QUESTION

How does disorder change the density of hydrogen bridges in a deposited oxide at 500 °C?

I model a deposited silicon oxide in which hydrogen bridges are in thermal equilibrium at 500 °C. By a hydrogen bridge I mean a hydrogen atom that has taken the place of an oxygen atom between two silicon atoms. The assumed density of possible sites is N = 4 × 10²² cm⁻³. The oxide is amorphous, so each site has its own formation energy. I assume a normal distribution with mean Em = 1.4 eV and standard deviation s = 0.2 eV.

If I give every site the mean energy, N exp(−Em/kT) comes to 2.99 × 10¹³ cm⁻³. What does the spread do to this density? Which sites hold the bridges? And how can I tell whether the Boltzmann factor may be used at all?

ANSWER

In your model the spread raises the density by a factor of 90.5, to 2.71 × 10¹⁵ cm⁻³. The bridges sit on sites whose energies centre on 0.800 eV, well below your mean. The Boltzmann factor may be used as long as this centre lies many s and many kT above zero. The six problems below derive these statements, each from the ones before.

Conventions: k is Boltzmann's constant, T the absolute temperature and β = 1/(kT). "Density" means the expected number of bridges per volume. Sites are independent: the energy of one does not depend on whether its neighbours hold bridges.

PROBLEM 1. One site

A site holds either an oxygen atom or a hydrogen atom, the latter as a neutral bridge. It exchanges atoms with reservoirs of chemical potentials μ_O and μ_H. Find the probability f that it holds a bridge, and the error made by writing exp(−βE) instead.

Solution. Let F_O and F_H be the free energies of the site in its two states, with vibrations and internal degeneracy included. The grand canonical weights are

  exp[−β(F_O − μ_O)] for oxygen,
  exp[−β(F_H − μ_H)] for the bridge.

Their ratio, bridge to oxygen, is exp(−βE) with the formation energy

  E = F_H − F_O + μ_O − μ_H.

Dividing the bridge's weight by the sum of both gives

  f(E) = 1/[1 + exp(βE)].

The zero of E is therefore the energy at which a site is half filled. Far below it f tends to 1, because a site holds at most one bridge. The Boltzmann factor exp(−βE) has no such ceiling. Subtraction gives

  exp(−βE) − f(E) = f(E) exp(−βE).  (1)

Measured as a fraction of exp(−βE), the error of the Boltzmann factor is f itself.

All sites share the same reservoirs. A change of μ_O or μ_H thus shifts every E by the same amount: it moves Em and leaves s as it was.

PROBLEM 2. Two kinds of site

Half of the sites have energy Em − s, the other half Em + s. Find the density with the Boltzmann factor, and compare it with that of sites which all have energy Em.

Solution. The average of the two Boltzmann factors is

  ½ exp[−β(Em − s)] + ½ exp[−β(Em + s)] = exp(−βEm) cosh(βs).

Since cosh(βs) > 1 for s > 0, the spread raises the density although the mean energy is unchanged. The low sites gain more bridges than the high sites lose.

For small βs the factor is 1 + β²s²/2 to second order. For your values βs = 3.00, and the factor is 10.1.

PROBLEM 3. A normal distribution of energies

Now let the site energies follow

  g(E) = exp[−(E − Em)²/(2s²)] / [s√(2π)].

Find the density n_B that the Boltzmann factor gives.

Solution. The density is N times the average of the Boltzmann factor:

  n_B = N ∫ g(E) exp(−βE) dE, with E from −∞ to ∞.

Complete the square in the exponent:

  −(E − Em)²/(2s²) − βE = −(E − E*)²/(2s²) − βEm + β²s²/2,

  E* = Em − βs² = Em − s²/(kT).

The last two terms on the right of the first line do not contain E and leave the integral. What remains is a normalised Gaussian centred on E*, whose integral is 1. Hence

  n_B = N exp[−Em/(kT) + s²/(2(kT)²)].  (2)

Compared with sites that all have energy Em, the density is larger by exp(β²s²/2). To second order in βs this agrees with the two kinds of site in Problem 2. At your βs it is 90.5 instead of 10.1, because the Gaussian also contains sites below Em − s.

PROBLEM 4. Where the bridges sit

Find the distribution of formation energies among the occupied sites, still with the Boltzmann factor. What share of all sites carries the lower half of the bridges?

Solution. The number of bridges at energy E is proportional to g(E) exp(−βE). By the completed square, the normalised distribution is

  p(E) = exp[−(E − E*)²/(2s²)] / [s√(2π)].

It has the same width s as the distribution of sites, but its centre is lower by s²/(kT).

Two factors compete here. Sites at E* are rarer than sites at Em by exp(−β²s²/2). Each of them is more likely to be filled by exp(β²s²). The product, exp(β²s²/2), favours E*.

Half of the bridges have E < E*. The share of all sites in that range is

  Φ(−βs), where Φ(−y) = ½ erfc(y/√2)

is the part of a normal distribution lying more than y standard deviations below its mean. For your values this is 0.134 percent of the sites. They carry half of the bridges.

PROBLEM 5. When the result holds

Replace the Boltzmann factor by the full f(E) of Problem 1. Find the relative error δ of equation (2), and the condition that makes it small.

Solution. The full density is n = N ∫ g(E) f(E) dE. Insert equation (1), f = exp(−βE) − f exp(−βE), and use g(E) exp(−βE) = (n_B/N) p(E). This gives

  n = n_B (1 − δ),  δ = ∫ p(E) f(E) dE.  (3)

So δ is the average filling of a site, taken over the distribution p(E) centred on E*. It can be bounded from both sides.

From below:
• For E ≤ 0, f is at least ½. Hence δ > ½ Φ(−E*/s).
• For E ≤ E*, which covers half of p, f is at least f(E*). Hence δ > ½ f(E*).

From above, for E* > 0, split the integral at E*/2:
• Below E*/2, f is less than 1, and the weight of p there is Φ(−E*/(2s)).
• Above E*/2, f is less than exp(−βE*/2).

Together,

  δ < Φ(−E*/(2s)) + exp[−E*/(2kT)].

The lower bounds show that δ cannot be small unless E* is many s and many kT above zero. The upper bound shows that these two conditions suffice. If s is larger than kT, the condition in s implies the one in kT.

The quantity to check is thus E*, not Em. A mean energy far above zero does not protect the result if s²/(kT) uses up the distance.

PROBLEM 6. Hydrogen bridges at 500 °C

Apply the result to your oxide. Check its condition, and then repeat the calculation with twice the spread.

Solution. The temperature is T = (500 + 273.15) K = 773.15 K, so kT = 0.0666 eV. Then:

• Mean energy alone: Em/(kT) = 21.0, which gives N exp(−Em/kT) = 2.99 × 10¹³ cm⁻³.
• Disorder term: s²/(2(kT)²) = 4.51, which gives a factor of 90.5.
• Density from equation (2): n_B = 2.71 × 10¹⁵ cm⁻³.
• Centre of the occupied sites: E* = 1.4 eV − 0.600 eV = 0.800 eV.

Now the condition. E* lies 4.00 s and 12.0 kT above zero. The upper bound of Problem 5 is δ < 2.5 percent. Numerical integration of equation (3) gives δ = 0.045 percent, so equation (2) stands for your parameters.

The spread has to be known well. Widening s by 10 percent multiplies n_B by a further 2.58, because s enters squared in the exponent.

For a transistor, take an assumed oxide volume of 100 nm × 100 nm × 10 nm, and assume that cooling neither removes bridges nor adds any. The expected number of bridges in it is 0.27. With the mean energy alone it would be 0.0030.

Now double the spread to 0.400 eV and keep Em. The centre moves to E* = −1.00 eV, below the half-filling energy, so the condition is violated. The two densities are:

• Equation (2): 2.01 × 10²¹ cm⁻³.
• Full integral N ∫ g f dE: 1.67 × 10¹⁹ cm⁻³.

Equation (2) is too high by a factor of 120. It counts sites deep below zero with Boltzmann factors far above 1, while each of them can hold one bridge at most.

How far can the spread grow before equation (2) fails? The plot shows the density from equation (2) and from the full integral against s, at 500 °C with N = 4 × 10²² cm⁻³ and Em = 1.4 eV held fixed. The curves begin to part while E* is still positive, and where E* reaches zero, at s = 0.305 eV, equation (2) is already too high by a factor of 2.

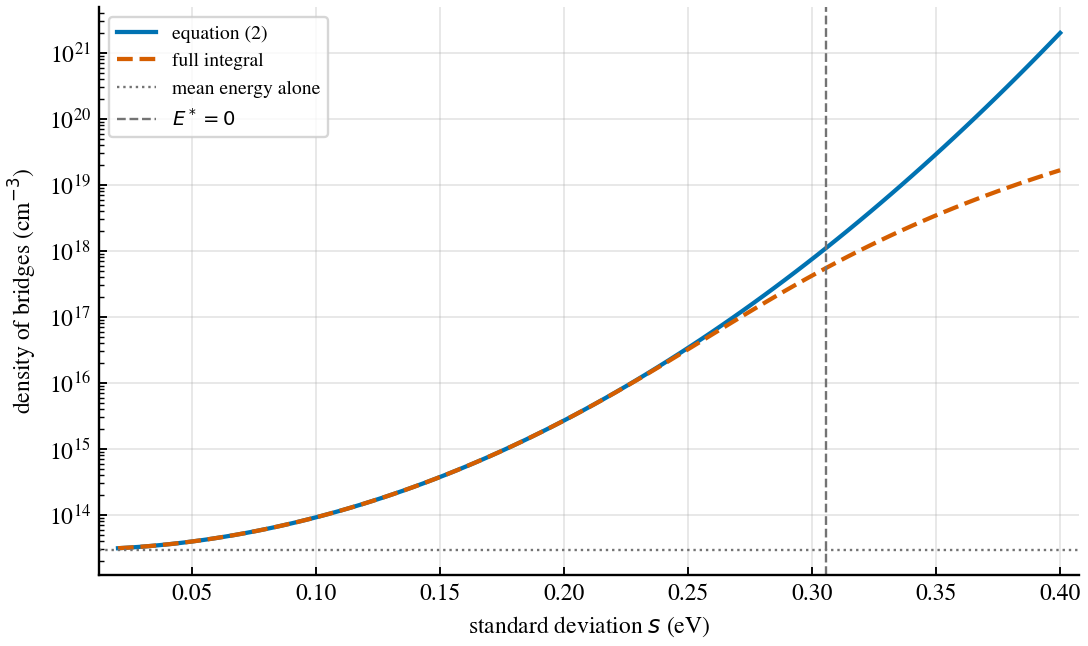

The filled share of all sites in this second case is 0.042 percent. A small filled share therefore does not show that equation (2) applies. The position of E* does: compute Em − s²/(kT) first, compare it with s and with kT, and use equation (2) if it is many times larger than both. Otherwise, integrate g(E) f(E) numerically.